\section*{Size focusing of a ceria shell: response to growth conditions}

Ceria is grown on spherical silica cores of mean diameter 60 nm. How does the relative width of the size distribution respond when one condition is changed?

\paragraph{Growth law.}
Assume widely separated particles with dense concentric shells, and no nucleation or aggregation. All particles see the same bulk solute concentration $c$, which exceeds a size-independent solubility $c_{\rm eq}$ by $\Delta c(t)>0$. Solute arrives by quasi-steady diffusion (diffusivity $D$) and is incorporated by a first-order reaction (rate constant $k$, equal on silica and ceria). At radius $r$, flux balance fixes the surface concentration $c_s$ through $D(c-c_s)/r=k(c_s-c_{\rm eq})$. With $v$ the solid volume per formula unit,
\begin{equation}
\frac{dr}{dt}=\frac{vD\,\Delta c}{r+\ell},\qquad \ell=\frac{D}{k}.
\end{equation}
Integration from the core radius $r_0$ gives
\begin{equation}
(r+\ell)^2=(r_0+\ell)^2+2vD\int_0^t\Delta c\,dt',
\label{eq:map}
\end{equation}
whose last term is common to all particles. Hence $\partial r/\partial r_0=(r_0+\ell)/(r+\ell)$. Let the mean radius grow from $R_0$ to $R=R_0+h$ and the standard deviation change from $s_0$ to $s$. To first order in $\sigma_0=s_0/R_0$,
\begin{equation}
s=s_0\frac{R_0+\ell}{R+\ell},\qquad
\sigma\equiv\frac{s}{R}=\frac{\sigma_0}{1+h/R_0}\,\frac{1}{1+h/(R_0+\ell)}.
\label{eq:width}
\end{equation}
Under reaction control ($\ell\to\infty$), $s$ is fixed and $\sigma\propto1/R$. Under diffusion control ($\ell\to0$), $sR$ is fixed and $\sigma\propto1/R^2$.

\paragraph{Predictions.}
The reference model has $h=15$ nm and the assumed values $s_0=3$ nm and $\ell=30$ nm. Except in (b), growth stops at this same $h$.

(a) \emph{Double $\Delta c$.} The growth time halves if $\Delta c$ is constant in time. Whatever its time dependence, $\Delta c$ is absent from Eq.~\eqref{eq:width}, so $\sigma$ is unchanged.

(b) \emph{Double the ceria volume per core.} Doubling $R^3-R_0^3$ raises $R$ from 45 to 53.7 nm. Since
\begin{equation}
\frac{\partial\ln\sigma}{\partial\ln R}=-1-\frac{R}{R+\ell}
\end{equation}
lies between $-2$ and $-1$, $\sigma$ falls by between 16.3\% and 29.9\%.

(c) \emph{Raise $k$ tenfold.} Now $\ell$ shrinks, and small particles gain more on large ones. Because
\begin{equation}
\frac{\partial\ln\sigma}{\partial\ell}=\frac{h}{(R_0+\ell)(R+\ell)}>0,
\end{equation}
$\sigma$ falls, by less than the 16.7\% of the diffusion limit.

(d) \emph{Raise $D$ tenfold.} Now $\ell$ grows, so $\sigma$ rises, by less than the 25.0\% of the reaction limit.

(e) \emph{Double the core diameter at fixed $\sigma_0$.} Both factors of $\sigma$ in Eq.~\eqref{eq:width} increase, so $\sigma$ rises by more than the 20.0\% due to the first alone.

\paragraph{Calculation.}
Equation~\eqref{eq:width} gives the following model values.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $s$ (nm) & $\sigma$ (\%) & Relative change of $\sigma$ (\%)\\
\hline
Reference and (a) & 2.40 & 5.33 & 0\\
(b) $2\times$ ceria & 2.15 & 4.00 & $-25.0$\\
(c) $10\times k$ & 2.06 & 4.58 & $-14.1$\\
(d) $10\times D$ & 2.87 & 6.38 & $+19.6$\\
(e) $2\times$ core & 5.14 & 6.86 & $+28.6$\\
\hline
\end{tabular}
\end{center}

Each change has the predicted sign and respects its bounds. Carrying a rectangular distribution of core radii through Eq.~\eqref{eq:map} without linearising gives $\sigma=5.328\%$ for the reference case, against the first-order 5.333\%.

Compared with the reference model ($\ell=30$ nm), a tenfold $k$ ($\ell=3$ nm) brings $\sigma$ close to the diffusion limit, and a tenfold $D$ ($\ell=300$ nm) brings it close to the reaction limit. The plot shows this with Eq.~\eqref{eq:width} as a function of the shell thickness $h$, at fixed $R_0=30$ nm and $\sigma_0=10\%$. All curves fall as the shell grows, and the vertical line at $h=15$ nm crosses them at the tabulated values for the reference, (c) and (d), and at the two limits that bound them.

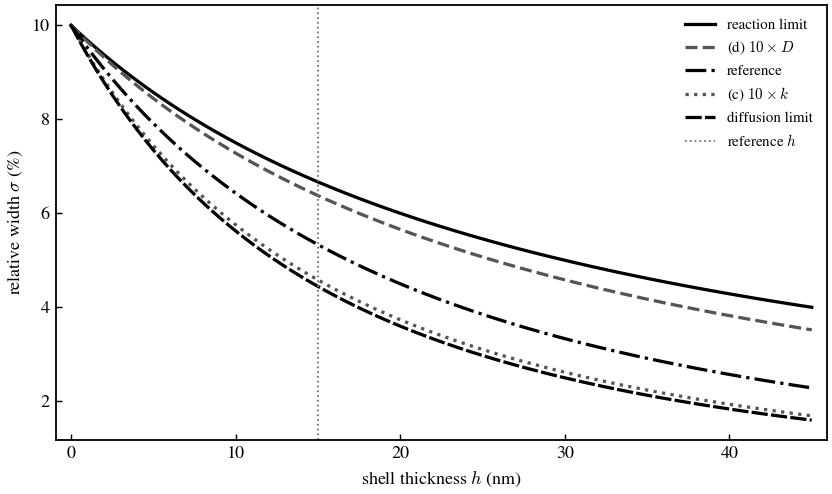

Narrowing $s$ requires thicker shells on smaller cores: the thickness $r-r_0$ has slope $s/s_0-1$ with respect to $r_0$, and hence standard deviation $s_0-s$. Change (c) therefore sharpens the particle size while widening the spread of shell thickness from 0.60 to 0.94 nm.